# Margin comments on the morphometric solvation free energy

**Conventions.** The solvent is a one-component fluid of hard spheres with radius $R$, diameter $\sigma=2R$, number density $\rho$ and packing fraction $\eta=\tfrac{4\pi}{3}R^3\rho$. A hard body is fixed in it. $V$ and $A$ are the volume and area of the body itself, so solvent centres stay a distance $R$ away from its surface. With principal curvatures $k_1,k_2$, positive for a sphere,

$$C=\int \tfrac12(k_1+k_2)\,dA,\qquad X=\int k_1k_2\,dA .$$

A sphere of radius $r$ has $C=4\pi r$ and $X=4\pi$. The solvation free energy $\Delta\Omega$ is the change of grand potential on inserting the body at fixed temperature and solvent chemical potential.

## Comment 1. On "the free energy has four terms"

**Problem.** Which premises give four terms? Show that a dilute solvent satisfies them, and read off the coefficients.

**Solution.** The premises are that $\Delta\Omega$, as a function of a convex body, is unchanged by rigid motions, continuous in the shape, and additive:

$$\Delta\Omega(K\cup L)=\Delta\Omega(K)+\Delta\Omega(L)-\Delta\Omega(K\cap L)$$

whenever $K$, $L$ and $K\cup L$ are convex. Hadwiger's theorem then leaves

$$\Delta\Omega=pV+\gamma A+\kappa C+\bar\kappa X ,$$

with coefficients that depend on the solvent state but not on the shape. Additivity is a premise about the fluid; geometry does not supply it.

To first order in density, $\Delta\Omega=\rho kT\,V_R$, where $V_R$ is the volume closed to solvent centres. For a smooth convex body, the layer at height $s$ above the surface has area element $(1+k_1s)(1+k_2s)\,dA$. Integrating over $0<s<R$ gives

$$V_R=V+AR+CR^2+\tfrac13XR^3 .$$

This has the four-term form. As $\rho\to0$,

$$p\to\rho kT,\quad \gamma\to\rho kTR,\quad \kappa\to\rho kTR^2,\quad \bar\kappa\to\tfrac13\rho kTR^3 .$$

## Comment 2. On "the coefficients follow from the bulk free energy"

**Problem.** A fundamental measure theory gives the excess free energy density $kT\,\Phi(n_0,n_1,n_2,n_3)$ of a uniform hard-sphere mixture, with

$$n_0=\sum_i\rho_i,\quad n_1=\sum_i\rho_iR_i,\quad n_2=\sum_i4\pi R_i^2\rho_i,\quad n_3=\sum_i\tfrac{4\pi}{3}R_i^3\rho_i .$$

Why does a bulk function contain surface coefficients?

**Solution.** Let the body be one more species, a sphere of radius $r$ at vanishing density $\rho_s$. The reversible work of inserting one such sphere at a fixed place is its excess chemical potential, and it is also $\Delta\Omega$. The chain rule gives

$$\frac{\Delta\Omega}{kT}=\frac{\partial\Phi}{\partial\rho_s}=\frac{\partial\Phi}{\partial n_3}\frac{4\pi r^3}{3}+\frac{\partial\Phi}{\partial n_2}4\pi r^2+\frac{\partial\Phi}{\partial n_1}r+\frac{\partial\Phi}{\partial n_0}.$$

The derivatives are taken in the pure solvent and do not contain $r$. Matching powers of $r$ with Comment 1 yields

$$\frac{p}{kT}=\frac{\partial\Phi}{\partial n_3},\quad \frac{\gamma}{kT}=\frac{\partial\Phi}{\partial n_2},\quad \frac{\kappa}{kT}=\frac1{4\pi}\frac{\partial\Phi}{\partial n_1},\quad \frac{\bar\kappa}{kT}=\frac1{4\pi}\frac{\partial\Phi}{\partial n_0}.$$

Spheres of all radii fix the four coefficients. The premises of Comment 1 carry them over to other convex bodies.

## Comment 3. On "Rosenfeld's functional gives"

**Problem.** Evaluate the coefficients for

$$\Phi=-n_0\ln(1-n_3)+\frac{n_1n_2}{1-n_3}+\frac{n_2^3}{24\pi(1-n_3)^2}.$$

**Solution.** In the pure solvent $n_1=3\eta/(4\pi R^2)$, $n_2=3\eta/R$ and $n_3=\eta$. The tension is

$$\frac{\gamma}{kT}=\frac{n_1}{1-\eta}+\frac{n_2^2}{8\pi(1-\eta)^2}
=\frac{3\eta\,[2(1-\eta)+3\eta]}{8\pi R^2(1-\eta)^2}=\frac{3\eta(2+\eta)}{8\pi R^2(1-\eta)^2}.$$

The other derivatives give

$$\frac{\kappa}{kT}=\frac{3\eta}{4\pi R(1-\eta)},\qquad \frac{\bar\kappa}{kT}=-\frac{\ln(1-\eta)}{4\pi},\qquad \frac{p}{\rho kT}=\frac{1+\eta+\eta^2}{(1-\eta)^3}.$$

The last coefficient has an independent check. A point body ($r\to0$) fits wherever no solvent sphere covers it, which has probability $1-\eta$. Hence $\Delta\Omega=-kT\ln(1-\eta)$, and this equals $4\pi\bar\kappa$.

## Comment 4. On "White Bear mark II changes the coefficients"

**Problem.** White Bear mark II multiplies the second term of $\Phi$ by $1+\tfrac13\varphi_2(n_3)$ and the third by $1-\tfrac13\varphi_3(n_3)$, where

$$\varphi_2(x)=\frac{2x-x^2+2(1-x)\ln(1-x)}{x},$$

$$\varphi_3(x)=\frac{2x-3x^2+2x^3+2(1-x)^2\ln(1-x)}{x^2}.$$

Find its coefficients.

**Solution.** Write $L=\ln(1-\eta)$. The two combinations needed are

$$\frac{3\eta(1+\varphi_2/3)}{1-\eta}=\frac{\eta(5-\eta)}{1-\eta}+2L,$$

$$\frac{9\eta^2(1-\varphi_3/3)}{2(1-\eta)^2}=\frac{9\eta^2-3\eta-3\eta^3}{(1-\eta)^2}-3L .$$

The first is $4\pi R\kappa/kT$. Their sum is $4\pi R^2\gamma/kT$. Therefore

$$\frac{\gamma}{kT}=\frac{1}{4\pi R^2}\left[\frac{\eta(2+3\eta-2\eta^2)}{(1-\eta)^2}-\ln(1-\eta)\right],$$

$$\frac{\kappa}{kT}=\frac{1}{4\pi R}\left[\frac{\eta(5-\eta)}{1-\eta}+2\ln(1-\eta)\right],$$

while $\bar\kappa$ is the same as in Comment 3. The derivative with respect to $n_3$ gives the Carnahan–Starling pressure

$$\frac{p}{\rho kT}=\frac{1+\eta+\eta^2-\eta^3}{(1-\eta)^3},$$

which agrees with the thermodynamic route $p/kT=\rho+\rho\,d\Phi/d\rho-\Phi$.

As a check on all four at once, insert a body identical to a solvent sphere, $r=R$. The logarithms cancel in the sum, and

$$\frac{\Delta\Omega}{kT}=\frac{\eta(8-9\eta+3\eta^2)}{(1-\eta)^3},$$

the Carnahan–Starling excess chemical potential.

## Comment 5. On "the wall tension is negative" and "the wall tension is positive"

**Problem.** Both statements occur for the same planar hard wall. Reconcile them, and test the result at low density without using a functional.

**Solution.** The tension depends on where the fluid volume is taken to end. Let $\gamma_c$ refer to the plane of closest approach of the centres, a distance $R$ inside the fluid. The volume counted from the body surface is larger by $AR$. The grand potential is the same in both accounts, so $-pAR+\gamma A=\gamma_cA$, or

$$\gamma_c=\gamma-pR .$$

For White Bear mark II this is

$$\frac{\gamma_c}{kT}=-\frac{1}{4\pi R^2}\left[\frac{\eta(1+2\eta+8\eta^2-5\eta^3)}{(1-\eta)^3}+\ln(1-\eta)\right],$$

which starts as $-9\eta^2/(8\pi R^2)$.

For the independent test, let $z$ be the distance of a centre from the centre plane. The local density is the activity times the probability that a sphere can be inserted. Near the wall, part of the exclusion sphere of radius $\sigma$ lies behind the centre plane, where there are no centres to collide with. That part has volume

$$v(z)=\int_z^\sigma\pi(\sigma^2-u^2)\,du ,$$

so $\rho(z)=\rho\,[1+\rho v(z)]$ to this order. The excess adsorption is

$$\Gamma_c=\rho^2\int_0^\sigma v(z)\,dz=\frac{\pi\sigma^4\rho^2}{4}.$$

Gibbs' equation $d\gamma_c=-\Gamma_c\,d\mu$, with $d\mu=kT\,d\rho/\rho$ at leading order, integrates to

$$\gamma_c=-\frac{\pi}{8}kT\sigma^4\rho^2=-\frac{9\eta^2kT}{8\pi R^2}.$$

This is the same leading term. At low density $\gamma$ is thus positive (Comment 1) and $\gamma_c$ negative.

## Comment 6. On "compare with the simulated planar tension"

**Problem.** A simulation holds hard spheres at bulk packing fraction 0.4 between two planar hard walls far enough apart to act independently. The readings, made up for this exercise, are a contact density $\rho_w\sigma^3=$ 5.30 ± 0.02 and a centre-plane tension $-\gamma_c\sigma^2/kT=$ 1.46 ± 0.01. The errors are standard errors, taken as independent. Do the readings separate White Bear mark II from Rosenfeld's functional?

**Solution.** The contact theorem for a planar hard wall gives $p=kT\rho_w$. Moving the reading to the body surface,

$$\frac{\gamma\sigma^2}{kT}=\frac{\rho_w\sigma^3}{2}-\left(-\frac{\gamma_c\sigma^2}{kT}\right),$$

which is 1.19 ± 0.014. The theoretical entries use the formulas above with $R=\sigma/2$, each functional with its own pressure.

| | $p\sigma^3/kT$ | $-\gamma_c\sigma^2/kT$ | $\gamma\sigma^2/kT$ |
|---|---|---|---|
| Readings | 5.30 | 1.46 | 1.19 |
| White Bear mark II | 5.29 | 1.46 | 1.18 |
| Rosenfeld | 5.52 | 1.49 | 1.27 |

At the body surface, White Bear mark II differs from the converted reading by 0.62 standard errors and Rosenfeld's functional by 5.9. The readings separate the two.

At the centre plane the same comparison gives 0.43 and 2.5 standard errors, a weaker separation. The reason is in $\gamma_c=\gamma-pR$. Rosenfeld's $\gamma\sigma^2/kT$ exceeds the White Bear value by 0.0920, but its $pR\sigma^2/kT$ exceeds it by 0.113, so much of the difference cancels. A comparison of tensions must therefore name the dividing surface and the pressure used to move it.

The tension of the same planar wall is positive at the body surface and negative at the centre plane, and towards high packing the two functionals separate more clearly at the body surface. The curves give $\gamma\sigma^2/kT$ and $\gamma_c\sigma^2/kT$ against $\eta$, each functional with its own pressure; the points are the converted and the direct reading at $\eta=$ 0.4.

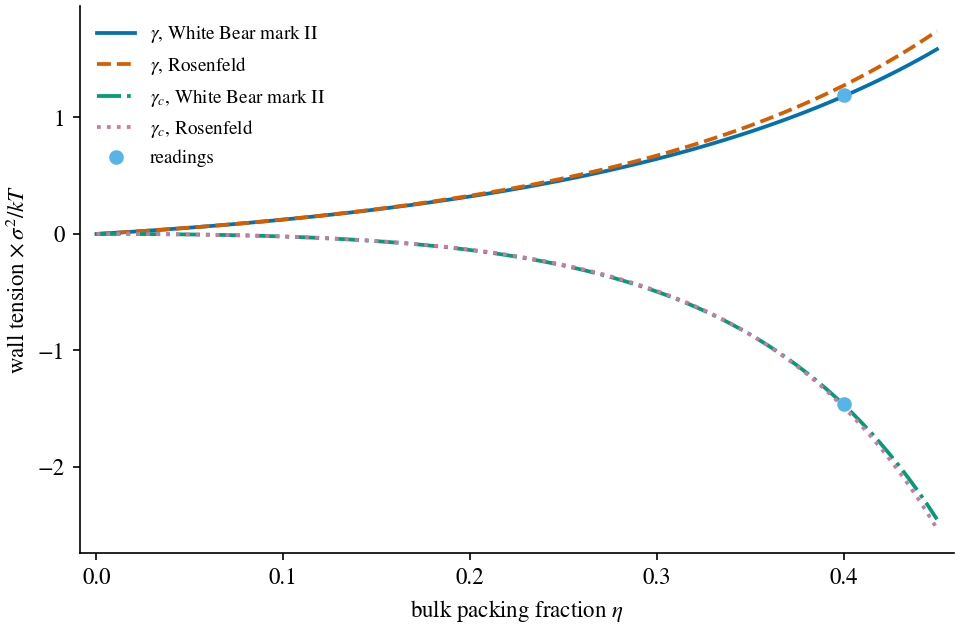

A planar wall has $k_1=k_2=0$. The comparison tests $\gamma$ and $p$, and leaves $\kappa$ and $\bar\kappa$ untested.